Dear Clara,

[3]Radialene is a ring of three carbon atoms, each joined by a double bond to a CH₂ group outside the ring. Its six π levels follow from the three levels of the bare ring, and the same mapping gives the levels of every [n]radialene and [n]dendralene. Below are two derivations, one through the orbitals and one through the secular determinant, and then the assumptions of each.

THE MODEL AND THE RESULT

I call the inner carbon atoms the backbone and the outer CH₂ carbon atoms the pendants. In [n]radialene the backbone is a ring of n sites, n ≥ 3. In [n]dendralene it is an open chain of n sites. Each backbone site carries one pendant, so there are 2n carbon atoms.

The Hückel conventions are these. Every carbon contributes one π orbital and one electron. All Coulomb integrals equal α, all resonance integrals between bonded atoms equal β < 0, those between non-bonded atoms vanish, and the atomic orbitals are orthonormal. I write an orbital energy as

E = α + xβ,

so that positive x means bonding, and a larger x means a lower energy. For the backbone without its pendants I write the energy as α + λβ.

The result has three parts.

(a) Each backbone level λ gives two levels of the full molecule, the roots of

x − 1/x = λ, that is, x± = [λ ± √(λ² + 4)]/2.

(b) The backbone levels are

[n]radialene: λ = 2 cos(2πk/n), k = 0, 1, …, n−1
[n]dendralene: λ = 2 cos(kπ/(n+1)), k = 1, 2, …, n.

(c) The gap between the highest occupied and the lowest empty orbital is at least 2(√2 − 1)|β| = 0.828|β|.

FIRST DERIVATION: ELIMINATE THE PENDANTS

Let b_j be the orbital coefficient on backbone site j and p_j the coefficient on its pendant. Let A be the backbone connection matrix, with A_ji = 1 for bonded backbone sites and 0 otherwise. After subtraction of α and division by β, the Hückel equations read

x b_j = Σ_i A_ji b_i + p_j
x p_j = b_j.

The value x = 0 is impossible: the second line would give b_j = 0 for all j, and the first would then give p_j = 0 for all j. We may therefore divide by x and insert p_j = b_j/x into the first line:

Σ_i A_ji b_i = (x − 1/x) b_j.

The vector b cannot vanish, because p would vanish with it. Hence b is an eigenvector of the bare backbone, and x − 1/x is its eigenvalue λ. Multiplication by x gives x² − λx − 1 = 0, whose roots are the x± of part (a).

The converse is needed to show that no level is missing. Take n orthonormal eigenvectors v of the real symmetric matrix A. Each gives two solutions, with coefficients v_j on the backbone and v_j/x± on the pendants. The product of the two roots is −1, so the scalar product of these two solutions is

1 + 1/(x₊x₋) = 1 − 1 = 0.

Solutions built from different v are orthogonal because the v are. We thus have 2n mutually orthogonal orbitals, which is the full number.

Now the backbone levels. On the ring, the waves v_j = exp(2πikj/n) have two neighbours at every site, and

v_(j−1) + v_(j+1) = 2 cos(2πk/n) v_j.

The n values of k give n orthogonal waves. On the chain, take v_j = sin(jθ) and use

sin((j−1)θ) + sin((j+1)θ) = 2 cos θ sin(jθ).

The missing neighbours at j = 0 and j = n+1 require sin((n+1)θ) = 0, so θ = kπ/(n+1). The values k = 1, …, n give n different eigenvalues. This is part (b).

For the gap, note that x₊ is positive and x₋ is negative for every λ. There are n levels of each sign, and 2n electrons fill the n positive ones in pairs. Both branches rise with λ, since

dx±/dλ = ½[1 ± λ/√(λ² + 4)] > 0.

The highest occupied orbital has the smallest positive x, which belongs to the lowest λ. The lowest empty orbital has the negative x nearest to zero, which belongs to the highest λ. The gap is therefore g|β| with

g = x₊(λ_min) − x₋(λ_max).

All λ in part (b) lie between −2 and 2. Monotonicity then gives

x₊(λ_min) ≥ x₊(−2) = √2 − 1
x₋(λ_max) ≤ x₋(2) = 1 − √2,

and subtraction gives g ≥ 2(√2 − 1), which is part (c). Equality requires both λ = −2 and λ = 2. A ring with even n has both. A ring with odd n has λ_max = 2 but λ_min = −2 cos(π/n), and a chain has neither end value. Explicitly:

radialene, n even: g = 2(√2 − 1)
radialene, n odd: g = √(1 + c²) − c + √2 − 1, with c = cos(π/n)
dendralene: g = 2[√(1 + c²) − c], with c = cos(π/(n+1)).

As n grows, c tends to 1 and the last two expressions fall towards the first. The gaps in units of |β| for small n are:

n = 3: radialene 1.032, dendralene 1.035
n = 4: radialene 0.828, dendralene 0.955
n = 5: radialene 0.891, dendralene 0.914
n = 6: radialene 0.828, dendralene 0.890

[3]RADIALENE, LEVEL BY LEVEL

The three-membered ring has λ = 2 once and λ = −1 twice. The mapping gives:

λ = 2: x = 1 + √2 = 2.414 (filled) and x = 1 − √2 = -0.414 (empty)
λ = −1, twice: x = (√5 − 1)/2 = 0.618 (filled) and x = −(√5 + 1)/2 = -1.618 (empty)

The highest occupied level is a degenerate pair, and the lowest empty level is single. Their separation is

g = (√5 − 1)/2 + √2 − 1 = 1.032,

which lies 0.204 above the lower bound. With an assumed β of −2.5 eV, the model's orbital gap is 2.58 eV.

Both branches rise with λ, and neither enters the strip between the horizontal lines at x = ±(√2 − 1). The curves are x₊ and x₋ of part (a) for backbone levels from λ = −2 to 2, with the same β for all bonds, and the points mark the levels of [3]radialene. Its highest filled pair, at λ = −1, lies above the upper line, while its lowest empty level, at λ = 2, lies exactly on the lower one, so the whole excess over the bound comes from the filled side.

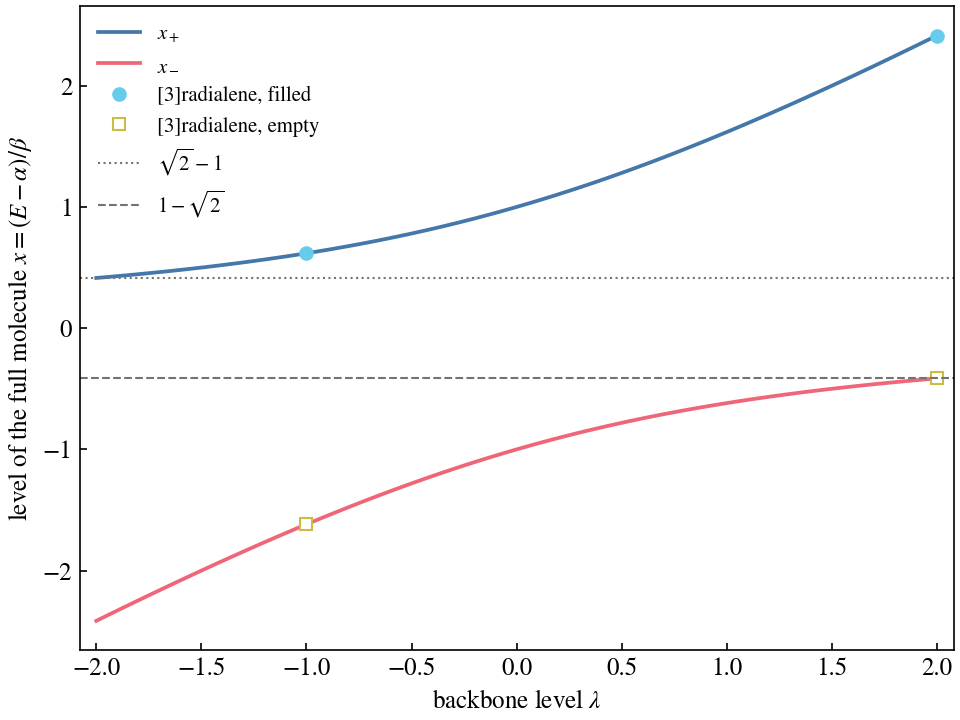

The total π energy also follows. Twice the sum of all x₊ is Σλ + Σ√(λ² + 4), and Σλ is the trace of A, which is zero. For [3]radialene this leaves

E_π = 6α + (2√2 + 2√5)β = 6α + 7.301β.

Three isolated double bonds have E_π = 6α + 6β, because each puts two electrons at x = 1. Within the model, conjugation lowers the energy by 1.301|β|.

The orbitals give the charges as well. From the coefficients v_j and v_j/x, the pendants together hold the fraction (1/x²)/(1 + 1/x²) = 1/(1 + x²) of an orbital. The three ring waves have equal weight on all sites, so each pendant holds one third of that fraction. With two electrons in each filled orbital, the π population of one pendant is

q = (2/3) Σ_filled 1/(1 + x²) = 1.062.

The six electrons are shared by three equivalent pendants and three equivalent ring atoms, so each ring atom has 2 − q = 0.938. Each CH₂ carbon thus carries a π charge of -0.062 e, and each ring carbon carries the opposite charge.

SECOND DERIVATION: COUNT THE TERMS OF THE DETERMINANT

This route starts again from the model and uses neither the elimination nor the backbone eigenvectors. Let M be the connection matrix of the whole molecule, pendants included. The levels are the roots of det(x·1 − M) = 0.

A determinant is a sum over permutations, and every permutation splits into cycles. A site left in place contributes x. An exchange of two bonded sites contributes −1: the sign of the exchange is −1, and the two matrix elements −1 multiply to 1. A cycle around a closed loop of m ≥ 3 bonds has sign (−1)^(m−1) and matrix elements (−1)^m, so it also contributes −1. The loop can be run in two directions, which makes −2. Permutations that connect non-bonded sites contribute nothing.

The determinant is thus a sum over all ways to cover the molecule with single sites (x), bonds (−1) and loops (−2).

Take the chain first, and call its determinant D_n. The last backbone site has two possibilities:

1. It is not paired with another backbone site. It and its pendant are then either two single sites, x², or one bond, −1. The rest of the molecule is the chain with n−1 units.
2. It is paired with the preceding backbone site, −1. Both pendants are then single, x². The rest is the chain with n−2 units.

Therefore, with D_0 = 1 and D_1 = x² − 1,

D_n = (x² − 1)D_(n−1) − x² D_(n−2), n ≥ 2.

At x = 0 this gives D_n = (−1)ⁿ, so zero is not a level. For x ≠ 0 write D_n = xⁿS_n and w = x − 1/x. Division by xⁿ gives

S_n = w S_(n−1) − S_(n−2), S_0 = 1, S_1 = w.

With w = 2 cos θ, the solution is S_n = sin((n+1)θ)/sin θ. It has the correct first two members, and the sine addition rule supplies the recurrence. It vanishes at θ = kπ/(n+1), k = 1, …, n. These are n different values of w, and S_n is a polynomial of degree n in w, so they are all its zeros. Hence x − 1/x = 2 cos(kπ/(n+1)), which is the dendralene result.

Now close the ring, and call the determinant R_n. A chosen backbone site has three possibilities: unpaired with other backbone sites, paired with either of two backbone neighbours, or part of the loop around the whole ring. In the last case all n pendants are single. Cutting out the covered sites leaves chains, so

R_n = (x² − 1)D_(n−1) − 2x² D_(n−2) − 2xⁿ.

In terms of S_n and w this is

R_n = xⁿ[w S_(n−1) − 2S_(n−2) − 2] = xⁿ[S_n − S_(n−2) − 2].

The difference S_n − S_(n−2) equals [sin((n+1)θ) − sin((n−1)θ)]/sin θ = 2 cos(nθ). It follows that

R_n = xⁿ[2 cos(nθ) − 2] = −4xⁿ sin²(nθ/2).

Also R_n = (−1)ⁿ at x = 0, so zero is again not a level. The zeros are θ = 2πk/n, which gives x − 1/x = 2 cos(2πk/n), the radialene result. The multiplicities agree too. Each zero is double in θ. Between 0 and π, w varies linearly with θ near the zero, so the zero is double in w, as the pair k and n−k requires. At θ = 0 or π, w varies quadratically, so the zero is simple in w.

For [3]radialene the recurrence gives D_2 = x⁴ − 3x² + 1 and

R_3 = x⁶ − 6x⁴ − 2x³ + 6x² − 1 = (x² − 2x − 1)(x² + x − 1)².

The two factors return the levels listed above, with the second pair doubled. The term −2x³ comes from the loop around the ring. It changes sign when x does, while the other terms do not, and this is why the levels are not arranged symmetrically about x = 0.

The bound on the gap follows here by excluding an interval. Suppose 0 < |x| < √2 − 1. Then

|w| = 1/|x| − |x| > (√2 + 1) − (√2 − 1) = 2.

We can write w = ±2 cosh u with u > 0. The closed forms become

S_n = (±1)ⁿ sinh((n+1)u)/sinh u
S_n − S_(n−2) − 2 = (±1)ⁿ 2 cosh(nu) − 2.

Neither vanishes, since sinh((n+1)u) > 0 and cosh(nu) > 1. No level lies in |x| < √2 − 1. Finally, w is unchanged when x is replaced by −1/x, so each zero in w gives one positive and one negative x. The n positive levels are filled and the n negative ones are empty. The two sets are separated by at least 2(√2 − 1), which proves part (c) again.

WHAT EACH ROUTE ASSUMES

Both routes share the Hückel model stated at the start: one π orbital per carbon, orthonormal orbitals, a common α, coupling between bonded neighbours, and 2n electrons filling the lowest orbitals in pairs.

Both also take the same β for bonds within the backbone and bonds to the pendants. The numerical bound depends on this. If the pendant bonds have the resonance integral κβ with κ > 0, the first derivation gives p_j = κb_j/x and

x − κ²/x = λ, x± = [λ ± √(λ² + 4κ²)]/2.

Both branches still rise with λ, and the bound becomes 2[√(1 + κ²) − 1]|β|. For an assumed κ = 1.2, the gap of [3]radialene is 1.362|β| instead of 1.032|β|.

The first route assumes in addition that every backbone site has one pendant and that all pendants are alike. The elimination then adds the same term 1/x at each site and leaves the backbone eigenvectors intact. If some pendants are missing, the term appears on some sites and not on others, and a backbone eigenvector with weight on both kinds of site is no longer a solution.

The shape of the backbone does not enter the relation x − 1/x = λ. It enters through the values of λ. For the gap bound, it is enough that no backbone site has more than two backbone neighbours: at the site where |v_j| is largest, |λ||v_j| ≤ 2|v_j|, so |λ| ≤ 2.

The second route assumes a backbone that is a single open chain or a single ring, built from identical units. The recurrence removes one or two units at a time and needs the remainder to be a shorter chain. It gives λ and x together, without any orbital. To count electrons it also uses the symmetry of M, which ensures that a double root of the determinant stands for two independent orbitals. The charges of [3]radialene were obtained above from the coefficients of the first route.

With best regards,
Henrik